# Slip-corrected compressible Poiseuille flow: solution key

## Question

A gas of molecular mass $m$ flows steadily at temperature $T$ through a channel of depth $H$, width $w$ and length $L$, with $H\ll w$ and $H\ll L$. The inlet pressure is $p_i$, the outlet pressure is $p_o$, and $P=p_i/p_o>1$. A fraction $\sigma$ of the molecules that strike a wall is re-emitted diffusely.

(a) Derive the first-order slip condition at a wall.
(b) Find the velocity profile and the volume flow at one cross-section of the channel.
(c) Show that the volume flow in a round tube of radius $a$ gains the factor $1+4\zeta/a$, where $\zeta$ is the slip length.
(d) Derive the mass flow through the whole channel.
(e) Find the pressure profile and the gain due to slip.
(f) Evaluate the result for nitrogen in a silicon channel 1.3 µm deep.

## Premises and conventions

1. The gas is ideal, so its density is $\rho=mp/(kT)$. Gas and walls share one uniform temperature $T$.
2. The viscosity $\mu$ depends on temperature alone. It therefore has one value throughout the flow.
3. The pressure is uniform over each cross-section. Inertia and the viscous stresses due to axial changes of velocity are dropped from the force balance, and so is the friction at the two side walls of the channel.
4. The mean free path is small compared with $H$, or with $a$ in the tube. The shear stress is taken as constant across the thin gas layer next to a wall.
5. The walls are at rest and impermeable. The fraction $\sigma$, with $0<\sigma\le 1$, leaves with zero mean tangential velocity. The fraction $1-\sigma$ is reflected specularly and keeps its tangential velocity.

The coordinate $x$ points downstream, and $g=-dp/dx$ is the positive pressure gradient that drives the flow. Subscripts $i$ and $o$ denote inlet and outlet. The mean thermal speed is $\bar c=\sqrt{8kT/(\pi m)}$. The mean free path is defined through the viscosity:

$$\lambda=\frac{2\mu}{\rho\bar c}=\frac{\mu}{p}\sqrt{\frac{\pi kT}{2m}} .$$

The second form follows on inserting $\rho$ and $\bar c$. The outlet Knudsen number is $\mathrm{Kn}_o=\lambda_o/H$.

## (a) Slip condition

Let $n$ be the distance from the wall into the gas, $u_s$ the gas velocity extrapolated to the wall, and $G=du/dn$ the velocity gradient there. Let $\mathbf c$ be the molecular velocity relative to the mean motion. The molecules that approach the wall are assumed to have the sheared distribution of the adjacent gas,

$$f=f_0\left[1-\frac{\mu G}{p}\,\frac{m}{kT}\,c_xc_n\right],$$

where $f_0$ is the Maxwell distribution with number density $N=p/(kT)$.

The correction in the bracket reproduces the viscous stress. The Maxwell averages of $c_x^2$ and $c_n^2$ are both $kT/m$, so the flux of $x$-momentum in the direction of increasing $n$ is

$$\int m\,c_xc_n f\,d^3c=-\frac{\mu G}{p}\,\frac{m^2}{kT}\,N\left(\frac{kT}{m}\right)^2=-\mu G .$$

Momentum thus passes towards the wall at the rate $\mu G$ per unit area.

Next, count the tangential momentum carried by the incident molecules alone, those with $c_n<0$. Each carries $m(u_s+c_x)$. There are two contributions.

**Mean motion.** The number of incident molecules per unit area and time is $N\bar c/4$. The correction in $f$ does not change this number, because it is odd in $c_x$. The contribution is $\rho\bar c\,u_s/4$.

**Shear.** The term with $c_x$ needs the correction in $f$, because $f_0$ is even in $c_x$. The integrand is then proportional to $c_x^2c_n^2$, which is even in $c_n$. The half-space $c_n<0$ therefore supplies half of the full stress, $\mu G/2$.

The incident momentum flux is

$$M=\tfrac14\rho\bar c\,u_s+\tfrac12\mu G .$$

The specularly reflected molecules carry $(1-\sigma)M$ back into the gas. The diffusely emitted ones carry none. The wall thus receives $\sigma M$, and by premise 4 this equals the stress $\mu G$:

$$\sigma\left(\tfrac14\rho\bar c\,u_s+\tfrac12\mu G\right)=\mu G .$$

Solving for the velocity gives

$$\tfrac14\rho\bar c\,u_s=\mu G\left(\frac1\sigma-\frac12\right)=\mu G\,\frac{2-\sigma}{2\sigma},$$

and with the definition of $\lambda$

$$\boxed{u_s=\zeta\,\frac{du}{dn},\qquad \zeta=\frac{2-\sigma}{\sigma}\,\lambda .}$$

The factor in front of $\lambda$ belongs to the stated definition of the mean free path. If $\lambda$ is redefined by a constant factor, the coefficient must be divided by that factor, since $\zeta$ itself is fixed by $\mu$, $\rho$, $\bar c$ and $\sigma$.

## (b) One cross-section of the channel

Measure $y$ from the mid-plane, so that the walls lie at $y=\pm H/2$. On a fluid element of unit volume the pressure force $g$ and the viscous force $d(\mu\,du/dy)/dy$ add to zero:

$$\mu\frac{d^2u}{dy^2}=-g .$$

Since $g$ does not depend on $y$, two integrations give

$$u=-\frac{g y^2}{2\mu}+C_1y+C_0 .$$

The distance into the gas increases with $y$ at the lower wall and decreases with $y$ at the upper wall. The slip conditions are therefore

$$u(-H/2)=\zeta u'(-H/2),\qquad u(H/2)=-\zeta u'(H/2).$$

Subtracting the first from the second gives $C_1H=-2\zeta C_1$, or $C_1(H+2\zeta)=0$. The bracket is positive, so $C_1=0$. The upper condition then reads

$$C_0-\frac{gH^2}{8\mu}=\zeta\,\frac{gH}{2\mu},$$

which fixes $C_0$. The profile is

$$u(y)=\frac{g}{2\mu}\left(\frac{H^2}{4}-y^2+H\zeta\right).$$

Slip adds the same velocity $gH\zeta/(2\mu)$ at every height. The shape of the parabola is unchanged.

The volume flow is $w$ times the integral of $u$ over the depth. The first two terms in the bracket integrate to $H^3/4-H^3/12=H^3/6$, and the slip term gives $H^2\zeta$. Hence

$$\boxed{\dot V=\frac{wH^3g}{12\mu}\left(1+\frac{6\zeta}{H}\right).}$$

The mean velocity is $\bar u=\dot V/(wH)$. Dividing the wall velocity by it gives

$$\frac{u_s}{\bar u}=\frac{6\zeta/H}{1+6\zeta/H}.$$

## (c) Round tube

Consider the cylinder of fluid inside radius $r$. Per unit length, the pressure pushes it with the force $\pi r^2g$. The surrounding fluid exerts the force $2\pi r\mu\,du/dr$ on its surface. The two forces add to zero, so

$$\frac{du}{dr}=-\frac{gr}{2\mu},\qquad u=C-\frac{gr^2}{4\mu}.$$

The distance from the wall into the gas increases as $r$ decreases, so the slip condition is $u(a)=-\zeta u'(a)=\zeta ga/(2\mu)$. This determines $C$ and gives

$$u(r)=\frac{g}{4\mu}\left(a^2-r^2+2a\zeta\right).$$

Integration over rings of area $2\pi r\,dr$ yields

$$\dot V=\frac{\pi g}{2\mu}\int_0^a\left(a^2-r^2+2a\zeta\right)r\,dr
=\frac{\pi g}{2\mu}\left(\frac{a^4}{4}+a^3\zeta\right),$$

and therefore

$$\boxed{\dot V=\frac{\pi a^4g}{8\mu}\left(1+\frac{4\zeta}{a}\right).}$$

At $\zeta=0$ the bracket is 1, so the bracket is the gain due to slip.

## (d) Mass flow through the whole channel

The volume flow changes along the channel because the gas expands. In steady flow between impermeable walls, the mass flow $\dot m=\rho\dot V$ is the same at each cross-section. With the ideal-gas density and the result of (b),

$$\dot m=\frac{m p}{kT}\,\frac{wH^3}{12\mu}\left(1+\frac{6\zeta}{H}\right)\left(-\frac{dp}{dx}\right).$$

The slip length also changes along the channel. At fixed $T$ and $\mu$ the mean free path is proportional to $1/p$, so

$$\zeta(p)=\zeta_o\frac{p_o}{p},\qquad
\kappa\equiv\frac{\zeta_o}{H}=\frac{2-\sigma}{\sigma}\,\mathrm{Kn}_o .$$

The product of density and slip factor now becomes linear in the pressure:

$$p\left(1+\frac{6\zeta}{H}\right)=p+6\kappa p_o .$$

Here the $1/p$ of the slip length cancels the $p$ of the density. The slip part of the mass flow thus has a coefficient that does not depend on the local pressure.

Separate the variables and integrate from $x=0$, where $p=p_i$, to $x=L$, where $p=p_o$. The minus sign exchanges the limits of the pressure integral:

$$\dot mL=\frac{m wH^3}{12\mu kT}\int_{p_o}^{p_i}(p+6\kappa p_o)\,dp .$$

The integral is

$$\frac{p_i^2-p_o^2}{2}+6\kappa p_o(p_i-p_o)
=\frac{p_o^2}{2}\left[P^2-1+12\kappa(P-1)\right].$$

The factor $1/2$ combines with $1/12$ to give $1/24$. Inserting $\kappa$ gives the required result:

$$\boxed{\dot m=\frac{H^3w\,p_o^2}{24\,\mu L\,(kT/m)}\left[P^2-1+12\,\frac{2-\sigma}{\sigma}\,\mathrm{Kn}_o\,(P-1)\right].}$$

**Check for a small pressure drop.** Write the bracket as $(P-1)(P+1+12\kappa)$. As $P\to1$, the second factor tends to $2(1+6\kappa)$. The mass flow then becomes the outlet density times the volume flow of (b), with $g=(p_i-p_o)/L$.

**The same step for the tube.** The factor $1+4\zeta/a$ replaces $1+6\zeta/H$, and $\pi a^4/8$ replaces $wH^3/12$. The integration gives

$$\dot m_{\rm tube}=\frac{\pi a^4p_o^2}{16\,\mu L\,(kT/m)}\left[P^2-1+\frac{8\zeta_o}{a}(P-1)\right].$$

## (e) Pressure profile and gain due to slip

Let $\xi=x/L$ and $q=p/p_o$. Constancy of $\dot m$ means that $(q+6\kappa)\,dq/d\xi$ is constant. Since this expression is half the derivative of $(q+6\kappa)^2$, that square varies linearly with $\xi$. Its end values are known, so

$$(q+6\kappa)^2=(1-\xi)(P+6\kappa)^2+\xi(1+6\kappa)^2 .$$

Pressure is positive, which selects the positive root:

$$\boxed{\frac{p(x)}{p_o}=\sqrt{(1-\xi)(P+6\kappa)^2+\xi(1+6\kappa)^2}-6\kappa .}$$

At half length the root is the root-mean-square of two unequal positive numbers. It exceeds their arithmetic mean. The pressure at the middle of the channel therefore lies above the mean pressure $\bar p=(p_i+p_o)/2$.

For the gain, divide the mass flow by its value at $\kappa=0$. The common factor $P-1$ cancels:

$$\boxed{\frac{\dot m}{\dot m_0}=1+\frac{12\kappa}{P+1}=1+\frac{6\,\zeta(\bar p)}{H}.}$$

The second form follows from $\bar p=p_o(P+1)/2$ and $\zeta(\bar p)=2\zeta_o/(P+1)$. The gain of the whole channel is thus the gain of one cross-section, taken at the mean pressure. At fixed outlet conditions it falls as the pressure ratio rises.

## (f) Nitrogen in a silicon channel

The channel has $H=$ 1.3 µm, $w=$ 60 µm and $L=$ 5 mm. The temperature is 300 K, the inlet pressure 250 kPa and the outlet pressure 100 kPa. The molecular mass is 28.01 amu. The viscosity 1.8 × 10⁻⁵ Pa s and the diffuse fraction $\sigma=$ 0.9 are assumed parameters of the model, so the flow computed below is that of the model. Silicon enters as the impermeable wall with this assumed $\sigma$.

**Step 1: gas quantities.** The specific thermal energy is $kT/m=$ 8.91 × 10⁴ m²/s². The definition of the mean free path gives $\lambda_o=$ 67.3 nm at the outlet.

**Step 2: dimensionless numbers.** The pressure ratio is $P=$ 2.50. The outlet Knudsen number is $\mathrm{Kn}_o=$ 0.0518, and the slip length in units of the depth is $\kappa=$ 0.0633. Since $\lambda\propto1/p$ and the pressure falls downstream, the Knudsen number is largest at the outlet. It is below one tenth there, and hence along the whole channel.

**Step 3: the bracket.** Its two parts are

| Part | Value |
|---|---:|
| $P^2-1$ | 5.25 |
| $12\kappa(P-1)$ | 1.14 |
| Sum | 6.39 |

**Step 4: mass flow.** Inserting these values into the boxed result of (d) gives

**$\dot m=$ 4.38 × 10⁻¹¹ kg/s.**

With $\kappa=0$ the same formula gives 3.60 × 10⁻¹¹ kg/s. Slip raises the mass flow of this model by 21.7 percent.

**Step 5: pressure at half length.** The profile of (e) gives 188 kPa at $x=L/2$, compared with a mean pressure of 175 kPa.

The pressure profile of (e) is plotted here along the whole channel, with the inlet held at 250 kPa, the outlet at 100 kPa and $\kappa=$ 0.0633, together with a straight line between the same end pressures. Between the ends the profile lies above the line, and it steepens towards the outlet.

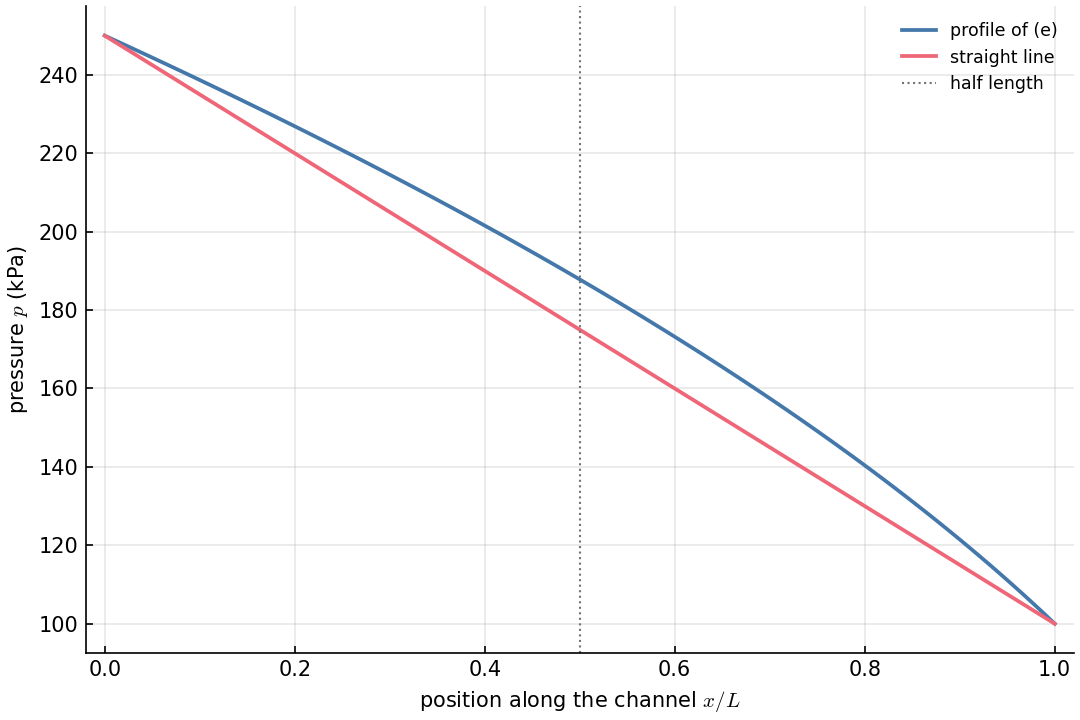

**Step 6: consistency of dropping inertia.** Let $j=\dot m/(wH)=\rho\bar u$ be the mass flow per unit area. The axial momentum flux, averaged over the depth, is

$$J=\rho\,\overline{u^2}=b\,\frac{j^2kT}{mp},\qquad b=\frac{\overline{u^2}}{\bar u^2}.$$

The profile of (b) gives, on integrating $u$ and $u^2$,

$$b=1+\frac{1}{5(1+6\zeta/H)^2}\le\frac65 .$$

The pressure is lowest at the outlet, so $J$ does not exceed $6j^2kT/(5mp_o)$ at any cross-section. Because $J$ is positive, its change between inlet and outlet is smaller in magnitude than this bound. For the computed flow, the bound is 0.337 Pa, which is 2.25 × 10⁻⁶ of the pressure drop. The computed flow is therefore consistent with dropping inertia from the overall force balance.